# Leakage at a thickened gate overlap: a wrong estimate and its repair

**The estimate $I/W=J(t_0)L$, made in Section 2, is wrong for an overlap whose oxide thickens towards the gate edge.** It multiplies the current density at the minimum thickness $t_0$ by the full overlap length $L$. The length that belongs there is an effective tunnelling length $\ell<L$, derived in Section 5.

## 1. Model

A polysilicon gate overlaps an n-type Si extension over $0\le x\le L$ and is uniform along its width $W$. Reoxidation is represented by an oxide that is thinnest at $x=0$ and thickens towards the gate edge at $x=L$. Take two profiles:

$$
\text{wedge: } t(x)=t_0+sx,\qquad \text{parabola: } t(x)=t_0+\frac{x^2}{2R}. \tag{1}
$$

Here $s>0$ is a slope and $R>0$ is the radius of curvature at $x=0$. The symbol $I$ denotes the magnitude of the current that crosses the oxide between $x=0$ and $x=L$.

Premises:

- **P1. Barrier.** The oxide is a rectangular barrier of height $\phi$ above the Fermi level, with a parabolic band of mass $m^*$. Neither $\phi$ nor $m^*$ depends on $x$.
- **P2. Low bias.** Both electrodes are equipotentials, so the same voltage $V$ lies across the oxide at every $x$. With $q$ the elementary charge, $qV\ll\phi$, and the current is taken to first order in $V$.
- **P3. Parallel strips.** The profile is gentle, $dt/dx\ll1$. Each strip $dx$ is treated as a planar junction of thickness $t(x)$, and the strip currents add.
- **P4. One decay constant.** Electrons tunnel at the Fermi level and at normal incidence through an opaque barrier. Thickness enters through the WKB factor $e^{-2\kappa t}$, with $2\kappa t_0\gg1$, and the prefactor $A$ is independent of $t$.

The planar current density is then

$$
J(t)=AV e^{-2\kappa t}=J_0\,e^{-2\kappa(t-t_0)},\qquad \kappa=\frac{\sqrt{2m^*\phi}}{\hbar},\qquad J_0\equiv J(t_0). \tag{2}
$$

All values in the table are assumed. Every number below is therefore a result of this model gate edge.

| Assumed parameter | Value |
|---|---|
| Barrier height $\phi$ | 3.0 eV |
| Tunnelling mass $m^*/m_e$ | 0.4 |
| Minimum thickness $t_0$ | 1.5 nm |
| Overlap $L$ | 20 nm |
| Wedge slope $s$ | 0.05 |
| Parabola radius $R$ | 200 nm |
| Current density $J_0$ at the chosen bias | 1 A/cm² |

These give $\kappa$ = 5.61 nm⁻¹ and $2\kappa t_0$ = 16.8. The largest slope of the parabola is $L/R$ = 0.10.

Define the total thickening $\Delta$ and its measure $u$ in the tunnelling exponent:

$$
\Delta=t(L)-t_0,\qquad u=2\kappa\Delta. \tag{3}
$$

The chosen $s$ and $R$ give both profiles the same $\Delta$ = 1 nm, and hence the same $u$ = 11.2.

## 2. The attempt (wrong)

**Line 1.** By (2), the current density falls exponentially with thickness. It is largest at the thinnest oxide, where it equals $J_0$.

**Line 2.** Gate and extension face each other over the area $WL$.

**Line 3 (wrong).** "The thinnest oxide dominates, so its current density stands for the junction. Current is density times area:"

$$
\frac{I_{\rm wrong}}{W}=J_0L. \tag{4}
$$

**Line 4 (wrong answer).** The leakage per width is 2.00 × 10⁻⁴ A/m, for the wedge and for the parabola alike.

## 3. The symptom

**The thickening has dropped out.** Equation (4) contains neither $s$ nor $R$. It assigns the same current to the gate with a uniform oxide $t_0$ and to the gate with a thickened edge. Yet by (2) every strip at $x>0$ conducts less after thickening, so the sum must fall.

**The current grows with $L$ at the wrong rate.** Extend the overlap by $\delta$ along the same profile.

- Equation (4) adds $J_0\delta$ to the current per width.
- The new strips are at least as thick as $t(L)$. By (2) they add at most $J_0e^{-u}\delta$.

The two statements conflict by a factor of at least $e^{u}$ = 7.5 × 10⁴. A leakage that stays proportional to $L$ while the added oxide gets thicker gives the slip away.

**The answer breaks an upper bound.** Cut the overlap in half and give each half its own largest current density. Since $t(x)$ increases,

$$
\frac{I}{W}\le\frac{L}{2}\Big[J_0+J\big(t(L/2)\big)\Big].
$$

At the midpoint the excess thickness is $\Delta/2$ for the wedge and $\Delta/4$ for the parabola. The bounds are:

- wedge: $\tfrac12(1+e^{-u/2})\,J_0L$ = 0.502 $J_0L$;
- parabola: $\tfrac12(1+e^{-u/4})\,J_0L$ = 0.530 $J_0L$.

The value $J_0L$ exceeds both, so (4) contradicts the premises from which it was meant to follow.

## 4. The faulty line

Lines 1 and 2 are true. **Line 3 is the fault.** Current equals area times the *mean* current density, and Line 3 puts the *peak* density in its place.

The phrase "the thinnest oxide dominates" carries two facts. It fixes the scale of the density at $J_0$, and it confines the current to the part of the overlap where $t$ is close to $t_0$. The attempt keeps the first fact and drops the second.

Equation (2) says what "close" means. The density falls by a factor $e$ for each added thickness $1/(2\kappa)$ = 0.0891 nm. The thickening must be compared with this length, and the ratio of the two is $u$.

## 5. The mended derivation

Replace Line 3 by the sum over strips, using P3 and (2):

$$
\frac{I}{W}=\int_0^L J\big(t(x)\big)\,dx=J_0\,\ell,\qquad
\ell\equiv\int_0^L e^{-2\kappa[t(x)-t_0]}\,dx. \tag{5}
$$

The effective tunnelling length $\ell$ is the length of a uniform oxide of thickness $t_0$ that would carry the same current. The integrand is below 1 for $x>0$, so $\ell<L$ and (4) is an overestimate.

### Wedge

The exponent is $-2\kappa sx$. Integration gives

$$
\ell=\ell_w\left(1-e^{-L/\ell_w}\right),\qquad \ell_w=\frac{1}{2\kappa s}. \tag{6}
$$

Thus $\ell_w$ is the distance over which the oxide gains the thickness $1/(2\kappa)$.

### Parabola

The exponent is $-2\kappa\,x^2/(2R)=-\kappa x^2/R$. Put $y=x\sqrt{\kappa/R}$ and use $\operatorname{erf}z=(2/\sqrt\pi)\int_0^z e^{-y^2}dy$:

$$
\ell=\sqrt{\frac{R}{\kappa}}\int_0^{L\sqrt{\kappa/R}}e^{-y^2}dy
=\ell_p\operatorname{erf}\!\left(\frac{\sqrt\pi\,L}{2\ell_p}\right),\qquad
\ell_p=\frac12\sqrt{\frac{\pi R}{\kappa}}. \tag{7}
$$

The factor $\tfrac12$ in $\ell_p$ arises because the overlap starts at the minimum and covers one side of the Gaussian.

### Long overlap

For $L\gg\ell_w$ the bracket in (6) tends to 1, and for $L\gg\ell_p$ so does the error function in (7). Under P1–P4,

$$
\boxed{\;\frac{I}{W}\to\frac{J(t_0)}{2\kappa s}\ \ \text{(wedge)},\qquad
\frac{I}{W}\to\frac{J(t_0)}{2}\sqrt{\frac{\pi R}{\kappa}}\ \ \text{(parabola)}\;} \tag{8}
$$

The overlap length has disappeared. Doubling $s$ halves the wedge current, and quadrupling $R$ doubles the parabola current.

Equations (6) and (7) say how long is long enough:

- An overlap equal to $\ell_w$ carries 63 % of the wedge limit. An overlap equal to $\ell_p$ carries 79 % of the parabola limit.
- To reach 99 % of the limit takes $L/\ell_w\ge$ 4.61 or $L/\ell_p\ge$ 2.06.

The model has $L/\ell_w$ = 11.2 and $L/\ell_p$ = 3.78, so it meets both conditions.

### The symptoms are gone

The current now depends on $s$ or $R$. For $s\to0$ or $R\to\infty$ at fixed $L$, (6) and (7) give $\ell\to L$, which recovers (4) for a uniform oxide.

Differentiating (5) at fixed profile gives

$$
\frac{d}{dL}\frac{I}{W}=J\big(t(L)\big)=J_0e^{-u},
$$

the growth rate that Section 3 allows. The two-half bound is met as well, because it replaces the integrand of (5) by its maximum on each half.

## 6. Size of the error

Define the error factor $F=I_{\rm wrong}/I=L/\ell$. Both profiles have the form $t-t_0=\Delta\,(x/L)^n$, with $n=1$ for the wedge and $n=2$ for the parabola. With $\xi=x/L$, (5) becomes $1/F=\int_0^1e^{-u\xi^n}d\xi$, so

$$
F_w=\frac{u}{1-e^{-u}},\qquad F_p=\frac{2\sqrt{u/\pi}}{\operatorname{erf}\sqrt u}. \tag{9}
$$

Each factor is a function of $u$ alone: $J_0$ cancels, and $t_0$ does not enter. Each increases with $u$, because the integrand decreases. Since $\xi^2<\xi$ inside the interval, $F_p<F_w$ at equal $u$: the parabola stays thin over a longer distance.

For the model gate edge:

| Quantity | Wedge | Parabola |
|---|---|---|
| Length used in the attempt (nm) | 20 | 20 |
| Effective length $\ell$ (nm) | 1.78 | 5.29 |
| Wrong $I/W$ (A/m) | 2.00 × 10⁻⁴ | 2.00 × 10⁻⁴ |
| Mended $I/W$ (A/m) | 1.78 × 10⁻⁵ | 5.29 × 10⁻⁵ |
| Error factor $F$ | **11.2** | **3.78** |

### Dependence on the overlap

Keep $s$ and $R$ fixed and move the gate edge along the same profiles:

| $L$ (nm) | $\ell$, wedge (nm) | $F_w$ | $\ell$, parabola (nm) | $F_p$ |
|---|---|---|---|---|
| 2 | 1.20 | 1.66 | 1.93 | 1.04 |
| 5 | 1.67 | 2.99 | 4.04 | 1.24 |
| 10 | 1.78 | 5.63 | 5.20 | 1.92 |
| 20 | 1.78 | 11.2 | 5.29 | 3.78 |
| 40 | 1.78 | 22.4 | 5.29 | 7.56 |

Once $\ell$ has saturated, $F$ grows in proportion to $L$. No constant correction factor can repair (4).

How much of the overlap carries the current as $L$ grows? The plot compares $\ell$ from (6) and (7) with the attempt's $\ell=L$, at fixed $s$ = 0.05, $R$ = 200 nm and $\kappa$ = 5.61 nm⁻¹. Both curves follow the straight line for a short overlap and then level off, at $\ell_w$ = 1.78 nm and $\ell_p$ = 5.29 nm, so their vertical distance from the line, which on the logarithmic axis measures $F$, keeps growing.

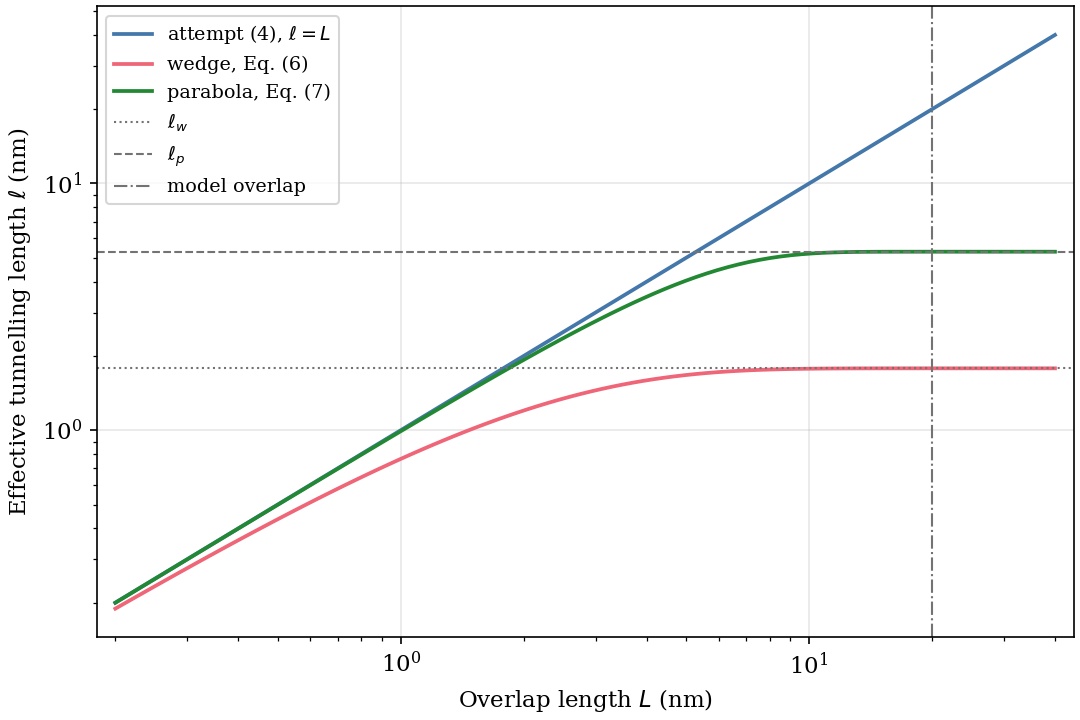

### How little thickening is enough

For small $u$, (9) expands to $F_w=1+u/2+O(u^2)$ and $F_p=1+u/3+O(u^2)$. Solving (9) for an overestimate of 10 % gives $u$ = 0.194 for the wedge and $u$ = 0.298 for the parabola. In the model these correspond to $\Delta$ = 0.0173 nm and 0.0265 nm. Any larger thickening produces a larger error.

### The error as a thickness

Suppose $A$ and $\kappa$ are known and (4) is used to infer the minimum thickness from the current (5). The inferred value $t_{\rm app}$ satisfies $J(t_{\rm app})L=J_0\ell$, so

$$
t_{\rm app}-t_0=\frac{\ln F}{2\kappa}.
$$

The oxide is read as too thick, by 0.215 nm for the wedge and 0.118 nm for the parabola.

### The mean thickness does not repair it

Replacing $t_0$ in (4) by the mean thickness $\bar t$ errs the other way. The function $J(t)$ is convex, so Jensen's inequality gives $J(\bar t)L\le I/W$. Here $\bar t-t_0=\Delta/(n+1)$, and hence $J(\bar t)L=J_0Le^{-u/(n+1)}$. This is too low by a factor of 24.4 for the wedge and 11.2 for the parabola. The quantity to average is the current density.

### A flat stretch inside the overlap

Let an extra length $L_f$ of uniform thickness $t_0$ precede the thickened part. It adds $L_f$ to the integral (5), so

$$
\frac{I}{W}=J_0\,(L_f+\ell),\qquad F=\frac{L_f+L}{L_f+\ell}.
$$

For an assumed $L_f$ = 5 nm, the error factor is 3.69 for the wedge and 2.43 for the parabola.

## 7. Several decay constants

Return to the profiles (1) and relax the normal incidence in P4. An electron at the Fermi level with conserved transverse wave number $k$ sees the barrier $\phi+\hbar^2k^2/(2m^*)$. Its decay constant is $\sqrt{\kappa^2+k^2}$.

Let the channels $j$ have $k_j\le k_m$ and prefactors $A_j\ge0$ independent of $t$. Then

$$
J(t)=V\sum_jA_je^{-2\kappa_jt},\qquad \kappa\le\kappa_j\le\kappa_m=\sqrt{\kappa^2+k_m^2}.
$$

Apply (5) to each channel. The effective length becomes the weighted mean $\ell_{\rm tot}=\sum_jw_j\,\ell(\kappa_j)$, where $w_j$ is the share of channel $j$ in $J(t_0)$.

By (5), $\ell$ decreases with $\kappa$. By (6) and (7), the products $\kappa\ell$ for the wedge and $\sqrt\kappa\,\ell$ for the parabola increase with $\kappa$. Therefore

$$
\frac{\kappa}{\kappa_m}\le\frac{\ell_{\rm tot}}{\ell(\kappa)}\le1\ \ \text{(wedge)},\qquad
\sqrt{\frac{\kappa}{\kappa_m}}\le\frac{\ell_{\rm tot}}{\ell(\kappa)}\le1\ \ \text{(parabola)}.
$$

For an assumed $k_m$ = 1 nm⁻¹, the effective length shrinks by at most 1.6 % for the wedge and 0.78 % for the parabola. A shorter $\ell$ raises $F$, so the error factors 11.2 and 3.78 are lower bounds when these channels are included.